Reading tension and stiffness of a graphene-like sheet from its long waves

The problem

A flat graphene-like membrane is clamped in a frame that pulls equally along x and y. The pull is unknown. Phonon frequencies f = ω/2π are listed for waves running along x. They were made for this exercise and rounded as data are.

Flexural branch (displacement along z):
q = 1 nm⁻¹: f₁ = 0.334 THz
q = 2 nm⁻¹: f₂ = 0.732 THz
q = 3 nm⁻¹: f₃ = 1.247 THz

In-plane branches at q = 1 nm⁻¹:
longitudinal: f_L = 3.431 THz
transverse: f_T = 2.221 THz

Each frequency has an independent standard uncertainty u_f = 0.002 THz. The areal mass density is assumed to be ρ = 7.6 × 10⁻⁷ kg/m², without error. Find the tension τ, the bending stiffness κ and the in-plane elastic constants, with their uncertainties.

A first look helps. From the first to the third wavenumber, a linear flexural branch would raise f by a factor of 3 and a quadratic one by a factor of 9. The data give 3.73, so neither law alone fits.

Step 1. From energy to long-wave coefficients

All areas, strains and wavenumbers refer to the sheet as it sits under tension. Write u_i,j for ∂u_i/∂x_j, and sum over repeated indices. The Lagrangian strain is

η_jl = (u_j,l + u_l,j + u_k,j u_k,l)/2.

The energy per area, already minimised over the relative shift of the two sublattices, is to second order

W = s_jl η_jl + ½ C_ijkl η_ij η_kl.

Here s is the stress, positive in tension. A sheet has strains along x and y alone, so every component of s or C with an index z is zero. Differentiating W twice with respect to the displacement gradients gives

A_ijkl = ∂²W/∂u_i,j ∂u_k,l = C_ijkl + δ_ik s_jl.

A plane wave with polarisation e obeys ρω² e_i = [ik,jl] q_j q_l e_k. Since q_j q_l is symmetric, the wave sees the symmetrised coefficient

[ik,jl] = (A_ijkl + A_ilkj)/2 = δ_ik s_jl + (C_ijkl + C_ilkj)/2.

Step 2. What the Huang conditions demand

Exchange the two index pairs and subtract. The C terms cancel by their symmetry:

[ik,jl] − [jl,ik] = δ_ik s_jl − δ_jl s_ik.

The Huang conditions set this difference to zero. There are 15 of them in three dimensions, one for each pair of different members among the six symmetric index pairs. Putting i = k shows that they require s_jl to be proportional to δ_jl, and such a stress does satisfy them all. They therefore hold for zero or hydrostatic stress and for no other.

In the sheet s_zz = 0, so the full set holds when the tension is zero and fails otherwise. The component that matters here is

[zz,xx] − [xx,zz] = s_xx = τ.

Since [xx,zz] = 0, the flexural coefficient [zz,xx] is the tension itself. Adding the bending energy ½κ(∇²u_z)² gives the flexural branch

ρω² = τq² + κq⁴.

With τ = 0 the branch is quadratic, ω = q²√(κ/ρ). With τ > 0 it starts linearly, ω → q√(τ/ρ). Imposing the Huang conditions on a stretched sheet would delete the linear part.

Step 3. Tension and bending stiffness

Turn each frequency into a stiffness, y = ρ(2πf)²/q². The flexural branch becomes a straight line in q²:

y = τ + κq².

The outer two points give

κ = (y₃ − y₁)/(q₃² − q₁²)
τ = (q₃² y₁ − q₁² y₃)/(q₃² − q₁²).

With y₁ = 3.35 N/m and y₃ = 5.18 N/m, the results are κ = 1.433 eV and τ = 3.117 N/m.

Now the errors, to first order. Because y is proportional to f², u(y) = 2y u_f/f. Independent errors add in squares:

u(κ) = √(u₁² + u₃²)/(q₃² − q₁²)
u(τ) = √(q₃⁴ u₁² + q₁⁴ u₃²)/(q₃² − q₁²),

where u₁ = u(y₁) and u₃ = u(y₃). This gives u(κ) = 0.034 eV and u(τ) = 0.045 N/m. The tension lies more than ten standard uncertainties above zero. More than nine tenths of its variance comes from f₁, so a better reading at the lowest wavenumber is the one that sharpens τ.

The middle point was held back as a test. Its distance from the line is

r = y₂ − [(q₃² − q₂²) y₁ + (q₂² − q₁²) y₃]/(q₃² − q₁²).

The data give r = -0.017 N/m. Adding the three weighted errors in squares gives u(r) = 0.034 N/m. The deviation is smaller than its uncertainty, so the data are consistent with the two-term law.

Step 4. Where linear turns into quadratic

The two terms are equal at q* = √(τ/κ). The errors of τ and κ are correlated, because both use y₁ and y₃. Going back to the independent data avoids a covariance term:

q*² = (q₃² y₁ − q₁² y₃)/(y₃ − y₁)
u(q*) = (q₃² − q₁²) √(y₃² u₁² + y₁² u₃²)/[2q*(y₃ − y₁)²].

The result is q* = 3.68 nm⁻¹ with u(q*) = 0.07 nm⁻¹. All three flexural readings lie below q*, where the tension term is the larger one.

Step 4 is illustrated by the flexural frequency f against q on logarithmic axes, with τ = 3.117 N/m, κ = 1.433 eV and ρ = 7.6 × 10⁻⁷ kg/m² held fixed. The full branch follows the linear tension-only law at small q and approaches the quadratic bending-only law at large q; the two laws cross at q*. Beyond the last reading, at q = 3 nm⁻¹, the curve extrapolates the two-term law.

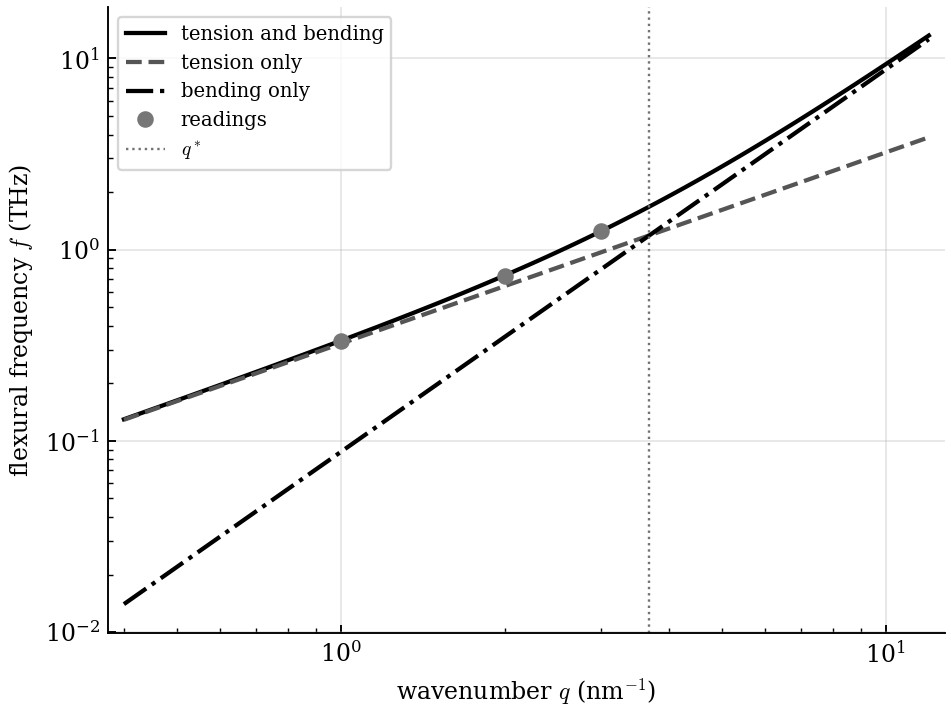

Step 5. Inverting for the in-plane constants

Combining three long-wave coefficients isolates one C:

[ik,jl] + [jk,il] − [ij,kl] = C_ijkl + δ_ik s_jl + δ_jk s_il − δ_ij s_kl.

For hydrostatic stress, s_jl = −Pδ_jl, the right side is the stress–strain coefficient B_ijkl, which gives the change of true stress with a small further strain. At P = 0 it equals C_ijkl. Within the plane, equal tension is the two-dimensional hydrostatic case with P = −τ. In Voigt notation,

B₁₁ = C₁₁ + τ, B₆₆ = C₆₆ + τ, B₁₂ = C₁₂ − τ.

Take the in-plane branches to leading order in q. Their stiffnesses are then

y_L = [xx,xx] = C₁₁ + τ
y_T = [yy,xx] = C₆₆ + τ.

Equal tension keeps the sheet's hexagonal symmetry, so C₁₂ = C₁₁ − 2C₆₆. Hence

C₁₁ = y_L − τ
C₆₆ = y_T − τ
C₁₂ = y_L − 2y_T + τ.

The in-plane and flexural readings are independent, so

u²(C₁₁) = u²(y_L) + u²(τ)
u²(C₆₆) = u²(y_T) + u²(τ)
u²(C₁₂) = u²(y_L) + 4u²(y_T) + u²(τ).

Results for the model sheet, in N/m:
C₁₁ = 350.1, uncertainty 0.4
C₆₆ = 144.9, uncertainty 0.3
C₁₂ = 60.3, uncertainty 0.7

Ignoring the tension would give y_L − 2y_T = 57.2 N/m for C₁₂. That number is B₁₂. The shift τ exceeds three standard uncertainties of C₁₂, so the distinction matters for these data.

One quantity needs no tension correction. The area modulus, the change of tension per relative change of area, is

K = (B₁₁ + B₁₂)/2 = y_L − y_T = 205.2 N/m,

with uncertainty √(u²(y_L) + u²(y_T)) = 0.5 N/m.

Step 6. An error in the density

Every y is proportional to ρ. If the assumed density were wrong by a given percentage, τ, κ, K and all the C would be wrong by that same percentage. The crossover q* is a ratio of stiffnesses and would not change.